**Sub-thermal range and crossing current of a field-driven tunnel transistor**

Conventions. The gate drive V > 0 is measured from the zero-field point, the gate voltage at which the field that drives tunnelling vanishes. The drain voltage is fixed. The elementary charge is q > 0, and V_T = kT/q is the thermal voltage. I is the current per unit width, ln is the natural logarithm, and the swing is S = dV/d(log₁₀ I), the gate drive needed per decade of current at a given point of the curve. Shifting the origin of the gate voltage leaves S unchanged.

**Problem 1. From a field-dependent barrier to the current law**

A carrier of mass m and energy zero meets the triangular barrier U(x) = Φ − qFx for x ≥ 0, where F > 0 is the field. The gate sets F = V/λ with a fixed length λ. Take the WKB transmission exp(−2∫κ dx), and let the current be this transmission times a prefactor A that does not depend on V. Find I(V).

Solution. Under the barrier the decay constant is

κ(x) = √[2m(Φ − qFx)]/ħ,

and the barrier ends at d = Φ/(qF). With x = ud,

∫₀ᵈ κ dx = (√(2mΦ)/ħ) d ∫₀¹ √(1 − u) du = (2/3) √(2m) Φ^(3/2)/(ħqF).

Doubling this and inserting F = V/λ gives

I = A exp(−B/V),  B = 4√(2m) Φ^(3/2) λ/(3ħq).  (1)

B is a voltage. The problems below use only the form I = A exp(−B/V) with constant A > 0 and B > 0. They therefore hold for a fitted B as well, whatever barrier shape lies behind it.

**Problem 2. The swing of the tunnel current**

Find S for the law (1), and its limit as V → 0⁺.

Solution. The logarithm of the current is ln I = ln A − B/V, up to the choice of current unit. Hence

d(ln I)/dV = B/V² > 0,

so the current rises monotonically with drive. Since log₁₀ I = ln I/ln 10,

S = ln 10 / [d(ln I)/dV] = ln(10) V²/B.  (2)

The swing grows as the square of the drive and tends to zero as V → 0⁺. The current tends to zero in the same limit, so the steepest part of the curve carries the smallest current.

**Problem 3. The thermal limit and the sub-thermal range**

In a reference transistor, carriers pass over a barrier with Boltzmann occupation. A gate drive V lowers this barrier by gqV, with a constant coupling 0 < g ≤ 1, and the prefactor of the current is constant. Find the smallest swing of the reference, and the drives at which the tunnel transistor has a smaller one.

Solution. The reference current is proportional to exp(gqV/kT) = exp(gV/V_T). Its swing is ln(10) V_T/g, which is smallest at g = 1:

S_th = ln(10) V_T = ln(10) kT/q.  (3)

By (2), the condition S < S_th reads V²/B < V_T. Because V and B are positive, this is equivalent to

V < V_c,  V_c = √(B V_T) = √(B kT/q).  (4)

At V = V_c the two swings are equal, and above V_c the tunnel transistor has the larger swing. The crossing drive is the geometric mean of the tunnelling voltage B and the thermal voltage V_T.

**Problem 4. The crossing current**

Express the swing through the current, and find the currents for which it is sub-thermal. How do the crossing drive and the crossing current respond to B and to T?

Solution. For 0 < I < A, the law (1) inverts to V = B/ln(A/I). Inserting this in (2) gives

S = ln(10) B/[ln(A/I)]².  (5)

The current at V_c follows from B/V_c = √(B/V_T):

I_c = A exp(−√(B/V_T)) = A exp(−√(qB/kT)).  (6)

Since I rises monotonically with V, the conditions V < V_c and I < I_c are equivalent. The swing is sub-thermal below I_c and nowhere else on the curve.

With A and T fixed, a smaller B lowers V_c but raises I_c. The sub-thermal range becomes narrower in voltage and reaches higher currents. With A and B fixed, a higher T raises both V_c and I_c, because the thermal limit itself becomes less demanding. The two crossing values are tied together by

V_c = V_T ln(A/I_c),  (7)

which follows from V_c/V_T = √(B/V_T).

**Problem 5. The average swing between two currents**

A switch is operated between drives V₁ < V₂, with currents I₁ and I₂. Find the average swing S_av = (V₂ − V₁)/log₁₀(I₂/I₁), and the condition for it to be sub-thermal.

Solution. From (1),

ln(I₂/I₁) = B/V₁ − B/V₂ = B(V₂ − V₁)/(V₁V₂).

The difference V₂ − V₁ cancels, leaving

S_av = ln(10) V₁V₂/B.  (8)

The average swing equals the local swing at the geometric mean √(V₁V₂). It is below S_th exactly when V₁V₂ < V_c². If V₁ < V_c, the upper drive may thus exceed V_c, up to

V_end = V_c²/V₁,  (9)

before the average advantage is lost. The crossing current I_c bounds the local advantage, whereas the current at V_end bounds the average one.

**Problem 6. The largest saving in gate drive**

Fix the off-state drive V₁ < V_c. Compare the tunnel transistor with a reference at the thermal limit that passes between the same two currents. At which upper drive V₂ is the saving in gate drive largest, and how large is it?

Solution. The reference needs the drive V_T ln(I₂/I₁), so the saving is

D = V_T ln(I₂/I₁) − (V₂ − V₁) = V_c²(1/V₁ − 1/V₂) − V₂ + V₁,  (10)

where B V_T = V_c² was used. Its derivative is

dD/dV₂ = V_c²/V₂² − 1,

which is positive for V₂ < V_c and negative for V₂ > V_c. The maximum therefore lies at V₂ = V_c, where

D_max = V_c²/V₁ + V₁ − 2V_c = (V_c − V₁)²/V₁.  (11)

Each further decade of current above I_c costs more drive than in the reference and uses up part of the saving. At V₂ = V_end the saving has returned to zero, in agreement with (9).

**Problem 7. An InAs–GaSb tunnel transistor at 200 K**

The transfer curve of an InAs–GaSb tunnel transistor is described at 200 K by the law (1) with a fitted B = 2 V. Take an assumed prefactor A = 100 A/m, where 1 A/m equals 1 µA/µm, and a specified off-state current I₁ = 10⁻⁶ A/m.

(a) Find the sub-thermal range and the crossing current.
(b) Find the average swing from the off state to the crossing, and the saving in drive.
(c) Which B would place the crossing at a prescribed current I_t = 1 A/m, with A and T unchanged?

Solution. (a) The thermal voltage is V_T = 17.2 mV, and (3) gives a thermal limit of 39.7 mV per decade. From (4),

V_c = √(B V_T) = 186 mV.

The swing is sub-thermal for drives between zero and this value. The exponent in (6) is √(B/V_T) = 10.8, so that

I_c/A = 2.10 × 10⁻⁵.

This ratio depends on the fitted B and on the temperature, but not on A. With the assumed A, the model's crossing current is I_c = 0.00210 A/m.

(b) The off-state drive is V₁ = B/ln(A/I₁) = 109 mV, which lies below V_c. The local swing there is 13.6 mV per decade by (2). From the off state to the crossing, the current rises by 3.32 decades, and (8) gives an average swing of

S_av = ln(10) V₁V_c/B = 23.2 mV per decade.

The saving against the thermal limit follows from (11):

D_max = (V_c − V₁)²/V₁ = 54.7 mV.

If the drive is raised beyond V_c, the average swing stays sub-thermal up to V_end = 317 mV, where the current is 0.184 A/m. At that point the tunnel transistor and the thermal reference have used the same gate drive to rise from I₁. These values rest on the assumed A and are results of the model.

(c) Setting I_c = I_t in (6) and solving for B gives

B_t = V_T [ln(A/I_t)]² = 0.366 V.

The prescribed current lies above the crossing current found in (a), so B must fall, here to 0.183 of its fitted value. By (7) the crossing drive becomes V_T ln(A/I_t) = 79.4 mV, less than the value in (a). The sub-thermal range then extends to a higher current but covers a smaller interval of gate drive. In the triangular-barrier model of Problem 1, B is proportional to λ, so with Φ and m fixed the length λ would have to shrink by the same factor as B.

Current I runs along the horizontal axis, and the swing (5) is plotted against it for the fitted B = 2 V and for B_t = 0.366 V, with T = 200 K and the assumed A = 100 A/m held fixed. Each curve rises with current and meets the thermal limit once, at I_c = 0.00210 A/m for the fitted B and at I_t = 1 A/m for B_t. The swing is sub-thermal to the left of each crossing.

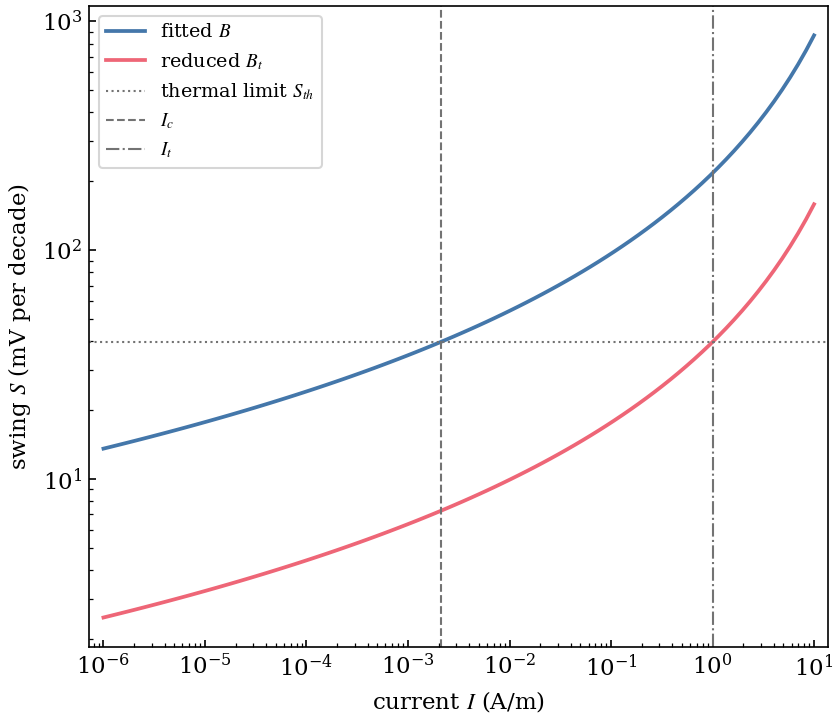

**Result.** For I = A exp(−B/V) with constant A and B, the swing is ln(10) V²/B. It lies below the thermal limit ln(10) kT/q if and only if 0 < V < √(B kT/q), or equivalently 0 < I < A exp(−√(qB/kT)).